# Inhomogeneous barriers: comments on the line between effective barrier and ideality factor

**The statement.** Let the current of a Schottky diode pass through small circular patches of lowered barrier. Then the effective barrier $\Phi_{\rm eff}$ and the ideality factor $n$, taken at the same forward bias, obey

$$\Phi_{\rm eff}=\Phi_0-3V_b\left(1-\frac1n\right). \tag{1}$$

Here $\Phi_0$ is the homogeneous barrier outside the patches and $V_b$ is the band bending under it. Diodes that differ in patch strength alone share $\Phi_0$ and $V_b$. They lie on one straight line in the variable $1-1/n$, and in the variable $n$ the curve has the slope $-3V_b$ at $n=1$.

**Conventions.** Barriers and band energies are divided by the elementary charge $q$ and stated in volts. The forward bias $V$ is positive. $U(\rho,z)$ is the conduction-band edge measured from the Fermi level of the metal, $z$ is the depth below the interface, and $\rho$ is the distance from the patch axis.

**Premises.**

- The semiconductor is n-type with uniform donor density $N$ and permittivity $\varepsilon$. The depletion charge density $qN$ is not altered by the patch.
- The interface barrier is $\Phi_0-\Delta$ inside a disc of radius $R$ and $\Phi_0$ outside. Neither value depends on $V$.
- The patch potential is that of a half-space. Patches act independently, and they carry the diode current.
- Electrons cross by thermionic emission, without tunnelling or image-force lowering, and $qV\gg kT$.
- For (1), the depth $z_s$ of the potential pass satisfies $R\ll z_s\ll W$, where $W$ is the depletion width.

The effective barrier is the height of the pass. The ideality factor is defined through it:

$$\frac1n=1-\frac{d\Phi_{\rm eff}}{dV}. \tag{2}$$

For a fixed emission area, $I\propto\exp[q(V-\Phi_{\rm eff})/kT]$, so (2) equals $(kT/q)\,d\ln I/dV$. Comment 10 treats an area that varies with bias.

## Comment 1. Which band bending is $V_b$?

With $V_n$ the distance from the bulk Fermi level to the bulk band edge,

$$V_b=\Phi_0-V_n-V .$$

It contains the homogeneous barrier, because the region around the patch sets the field that the patch must overcome.

Write $L=\Phi_0-\Phi_{\rm eff}$ for the lowering. Equation (1) says $1-1/n=L/(3V_b)$. Suppose that $\Phi_{\rm eff}-V_n-V=V_b-L$ were inserted in place of $V_b$. The right side of (1) would then become

$$\Phi_0-3(V_b-L)\frac{L}{3V_b}=\Phi_{\rm eff}+\frac{L^2}{V_b},$$

which is too high by $L^2/V_b$.

## Comment 2. The field without the patch

Poisson's equation for the electron energy reads $U''=qN/\varepsilon$. With $U(0)=\Phi_0$ and zero slope at $z=W$,

$$U_0(z)=\Phi_0-Fz+\frac{F}{2W}z^2,\qquad F=\frac{2V_b}{W},\qquad W=\sqrt{\frac{2\varepsilon V_b}{qN}} .$$

The field at the interface is therefore $F=\sqrt{2qNV_b/\varepsilon}$. It changes with bias as $V_b^{1/2}$, whereas $F/W=qN/\varepsilon$ does not change. For $z_s\ll W$ the quadratic term is dropped, and Comment 8 restores it.

## Comment 3. The patch as a dipole

The patch leaves the space charge unchanged, so its contribution $U_1=U-U_0$ satisfies Laplace's equation. On the interface $U_1=-\Delta$ inside the disc and $0$ outside, and $U_1$ vanishes far away. The Poisson integral for a half-space gives on the axis

$$U_1(0,z)=-\Delta\int_0^R\frac{z\,\rho\,d\rho}{(\rho^2+z^2)^{3/2}}
=-\Delta\left(1-\frac{z}{\sqrt{z^2+R^2}}\right).$$

At distances large compared with $R$, the kernel $z/[2\pi(\rho^2+z^2)^{3/2}]$ is constant over the disc. Multiplication by the disc area $\pi R^2$ yields

$$U_1(\rho,z)=-\frac{s\,z}{2(\rho^2+z^2)^{3/2}},\qquad s=\Delta R^2. \tag{3}$$

In this order the radius and the depth of the patch enter through the single strength $s$.

## Comment 4. Why the maximum on the axis is the barrier

On the axis, with the linear background,

$$U(0,z)=\Phi_0-Fz-\frac{s}{2z^2}. \tag{4}$$

Its derivative $-F+s/z^3$ is positive for $z<z_s$ and negative for $z>z_s$, where

$$z_s=\left(\frac{s}{F}\right)^{1/3}. \tag{5}$$

So $U$ has a maximum along the axis at $z_s$.

This maximum is also the lowest height at which an electron can pass from the bulk to the patch. Every path between them crosses the plane $z=z_s$. On that plane the background is constant and (3) is lowest at $\rho=0$. Hence every path reaches at least the energy $U(0,z_s)$. The path along the axis reaches no more than this value, so $\Phi_{\rm eff}=U(0,z_s)$.

## Comment 5. The height of the pass

Equation (5) gives $s/z_s^2=Fz_s$. The second loss in (4) is therefore half of the first:

$$L=Fz_s+\frac{s}{2z_s^2}=\frac32Fz_s=\frac32\,s^{1/3}F^{2/3}.$$

Insertion of $F^2=2qNV_b/\varepsilon$ gives

$$L=\frac32\left(\frac{2qN s}{\varepsilon}\right)^{1/3}V_b^{1/3}. \tag{6}$$

The exponent $1/3$ has two sources: the lowering scales as $F^{2/3}$, and the field scales as $V_b^{1/2}$.

## Comment 6. Where the factor 3 comes from

Forward bias reduces the band bending, $dV_b/dV=-1$. At fixed $s$, $N$ and $\varepsilon$, equation (6) gives

$$\frac{d\Phi_{\rm eff}}{dV}=-\frac{dL}{dV}=\frac{dL}{dV_b}=\frac{L}{3V_b}.$$

The effective barrier rises under forward bias. By (2),

$$1-\frac1n=\frac{L}{3V_b},$$

and the replacement of $L$ by $\Phi_0-\Phi_{\rm eff}$ yields (1). The strength $s$ has dropped out, and this elimination turns a family of diodes into a line.

A second route shows the geometry. At the pass $\partial U/\partial z=0$, so the motion of $z_s$ with bias does not contribute to $d\Phi_{\rm eff}/dV$. What remains is the change of the background at fixed depth. Since $dF/dV=-F/(2V_b)$,

$$1-\frac1n=\left.\frac{\partial U}{\partial V}\right|_{z_s}=\frac{Fz_s}{2V_b}=\frac{z_s}{W}. \tag{7}$$

The departure from ideality is the depth of the pass as a fraction of the depletion width. The lowering is $L=\tfrac32Fz_s=3V_b\,z_s/W$, which is (1) again.

## Comment 7. What "near $n=1$" means

**The end point.** A diode without patches has $\Phi_{\rm eff}=\Phi_0$. This value does not depend on bias, so $n=1$. The diode sits at the end of the line.

**The way to the end point.** From $L=\tfrac32 s/z_s^2$ and $s=\Delta R^2$ follows

$$\frac{R^2}{z_s^2}=\frac{2L}{3\Delta}.$$

At fixed $\Delta$, a shrinking radius makes $L$ and $R/z_s$ fall together, and the dipole premise improves. At fixed $R$, a shrinking $\Delta$ gives $L\propto\Delta^{1/3}$, so $R^2/z_s^2\propto\Delta^{-2/3}$ grows and the premise is lost. The limit $n\to1$ within the premises is thus the limit of small radius.

**The choice of abscissa.** In the variable $n$, equation (1) is a curve with the slope $-3V_b/n^2$. A straight line drawn through two of its points, at $n_1$ and $n_2$, has the slope $-3V_b/(n_1n_2)$. Its value at $n=1$ is

$$\Phi_0-3V_b\left(1-\frac1{n_1}\right)+\frac{3V_b(n_1-1)}{n_1n_2}
=\Phi_0-3V_b\,\frac{(n_1-1)(n_2-1)}{n_1n_2}. \tag{8}$$

For $n_1,n_2>1$ the extrapolated value lies below $\Phi_0$, by an amount of second order in the departures from $n=1$. The abscissa $1-1/n$ removes this error from (1).

## Comment 8. The next term of the line

Two approximations stand behind (1): a linear background and a point dipole. Both can be relaxed while $u=1-1/n$ serves as the variable.

**Curved background.** With the quadratic term of $U_0$ restored, its coefficient $F/(2W)$ does not depend on bias, so (7) still gives $u=z_s/W$. The pass now satisfies $F(1-u)=s/z_s^3$. The lowering is

$$L=Fz_s\left(1-\frac u2\right)+\frac{Fz_s(1-u)}2=Fz_s\left(\frac32-u\right).$$

Since $Fz_s=2V_bu$,

$$L=3V_bu-2V_bu^2. \tag{9}$$

**Finite radius.** Let $S=\sqrt{z_s^2+R^2}$. The axial potential of Comment 3 gives the condition $F(1-u)=\Delta R^2/S^3$. The patch part of the lowering is

$$\Delta\left(1-\frac{z_s}{S}\right)=\frac{\Delta R^2}{S(S+z_s)}=F(1-u)\frac{S^2}{S+z_s}.$$

For small $R/z_s$,

$$\frac{S^2}{S+z_s}=\frac{z_s}{2}\left(1+\frac{3R^2}{4z_s^2}+\dots\right).$$

To leading order $R^2/z_s^2=Fz_s/\Delta=2V_bu/\Delta$. The additional lowering is therefore $3V_b^2u^2/(2\Delta)$. For a set with common $\Delta$ and varying $R$,

$$\Phi_{\rm eff}=\Phi_0-3V_bu+\left(2V_b-\frac{3V_b^2}{2\Delta}\right)u^2+O(u^3). \tag{10}$$

The two corrections have opposite signs. Neither changes the intercept $\Phi_0$ or the slope $-3V_b$ at $u=0$.

The finite disc leaves the argument for the pass intact. The disc and the Poisson kernel both decrease with distance from their centres. Their convolution does the same, so in each plane of constant $z$ the energy is lowest on the axis.

## Comment 9. The barrier at bias $V$ and the zero-bias intercept

In (1) all quantities belong to the same bias. Another barrier, $\Phi_x$, results if the tangent to $\ln I$ at the bias $V$ is extended to zero bias. With a fixed emission area, the tangent to $V-\Phi_{\rm eff}(V)$ has the slope $1/n$, and its intercept defines $-\Phi_x$:

$$-\Phi_x=V-\Phi_{\rm eff}-\frac Vn .$$

Therefore $\Phi_x=\Phi_{\rm eff}-V(1-1/n)$, and with (1)

$$\Phi_x=\Phi_0-(3V_b+V)\left(1-\frac1n\right). \tag{11}$$

The end point is the same, but the slope is steeper by $V$. In terms of the zero-bias bending $V_{b0}=V_b+V$, the coefficient is $3V_{b0}-2V$.

## Comment 10. The emission area also depends on bias

Near the axis, in the plane $z=z_s$, expansion of (3) gives

$$U=\Phi_{\rm eff}+\frac{3s}{4z_s^4}\rho^2=\Phi_{\rm eff}+\frac{3F}{4z_s}\rho^2 .$$

Far from the axis in this plane, the energy lies $Fz_s/2=L/3$ above the pass. If $kT/q\ll L/3$, the emission comes from the quadratic region. Let the electrons that cross the plane towards the metal have a half-Maxwellian distribution in equilibrium with the semiconductor. The effective area of one patch is then

$$a=\int_0^\infty \exp\left(-\frac{3qF\rho^2}{4kTz_s}\right)2\pi\rho\,d\rho=\frac{4\pi kT}{3q}\frac{z_s}{F}. \tag{12}$$

By (5), $z_s\propto F^{-1/3}$, so $a\propto F^{-4/3}\propto V_b^{-2/3}$. Let $n_I$ be the ideality factor read from the total current, $1/n_I=(kT/q)\,d\ln I/dV$. Then

$$\frac1{n_I}=1-\frac{L}{3V_b}+\frac{2kT}{3qV_b},$$

and hence

$$\Phi_{\rm eff}=\Phi_0-\frac{2kT}{q}-3V_b\left(1-\frac1{n_I}\right). \tag{13}$$

The slope is that of (1), and the intercept is lower by $2kT/q$. The pass height in (13) is obtained from the current with the area (12).

Suppose instead that a fixed reference area $A_r$ is used for a diode with $M$ equal patches. The apparent barrier is then

$$\Phi_{\rm app}=\Phi_{\rm eff}+\frac{kT}{q}\ln\frac{A_r}{Ma}.$$

Since $z_s=2L/(3F)$, the area $a$ is proportional to $L$ at fixed bias and temperature. For diodes with equal $M$,

$$\frac{d\Phi_{\rm app}}{d(1-1/n_I)}=-3V_b\left(1+\frac{kT}{qL}\right).$$

The slope $-3V_b$ thus belongs to the pass height. The apparent barrier has a steeper slope, which approaches $-3V_b$ for $L\gg kT/q$.

## Comment 11. Three Ni/4H-SiC model diodes on one wafer

The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016). The model assumes that the Fermi level at the homogeneous Ni contact is pinned at mid-gap, so $\Phi_0=$ 1.63 V.

Further assumed parameters are:

- donor density $N=$ 10¹⁶ cm$^{-3}$ and relative permittivity 10;
- bulk band-edge distance $V_n=$ 0.2 V;
- patch depth $\Delta=$ 0.8 V;
- patch radii 3, 5 and 8 nm for diodes A, B and C.

The forward bias is $V=$ 0.5 V. The results are those of this model.

The common quantities are

- $V_b=\Phi_0-V_n-V=$ 0.930 V,
- $W=$ 321 nm,
- $F=2V_b/W=$ 5.80 V/µm,
- $3V_b=$ 2.79 V.

To test the line beyond its own approximations, the pass is computed with the curved background and the finite disc:

$$F\left(1-\frac{z_s}{W}\right)=\frac{\Delta R^2}{(z_s^2+R^2)^{3/2}} .$$

Its root gives $n=1/(1-z_s/W)$ and the pass height

$$\Phi_{\rm eff}=\Phi_0-Fz_s+\frac{Fz_s^2}{2W}-\Delta\left(1-\frac{z_s}{\sqrt{z_s^2+R^2}}\right).$$

The last column evaluates (1) with the same $n$.

| Diode | $R$ (nm) | $z_s$ (nm) | $n$ | $\Phi_{\rm eff}$, pass (V) | $\Phi_{\rm eff}$, line (1) (V) |
|---|---|---|---|---|---|
| A | 3 | 10.4 | 1.0337 | 1.5393 | 1.5391 |
| B | 5 | 14.5 | 1.0474 | 1.5041 | 1.5038 |
| C | 8 | 19.5 | 1.0649 | 1.4604 | 1.4601 |

A straight line through the pass heights of A and C, drawn against $1-1/n$, has the slope -2.783 V. The prediction is $-3V_b=$ -2.790 V. Its intercept at $n=1$ differs from $\Phi_0$ by 0.042 mV.

Drawn against $n$, the line through the same two diodes has the slope -2.528 V and meets $n=1$ at 1.6244 V. This is 5.6 mV below $\Phi_0$, and equation (8) predicts 5.5 mV. In this set the abscissa $1-1/n$ recovers the homogeneous barrier more closely than the abscissa $n$.

The identification of $1-1/n$ with $z_s/W$ in (7) lets line (1) be drawn directly into the potential profiles of the three diodes. The figure shows the band edge on the patch axis against $z/W$, with the curved background and the finite disc, at $V=$ 0.5 V, $\Delta=$ 0.8 V and $N=$ 10¹⁶ cm$^{-3}$. From A to C the pass moves deeper and becomes lower, and all three maxima lie close to the line.

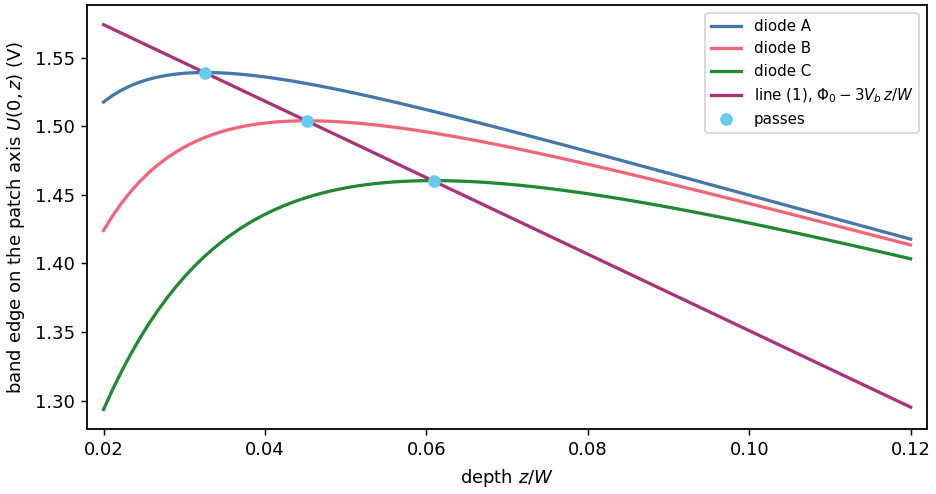

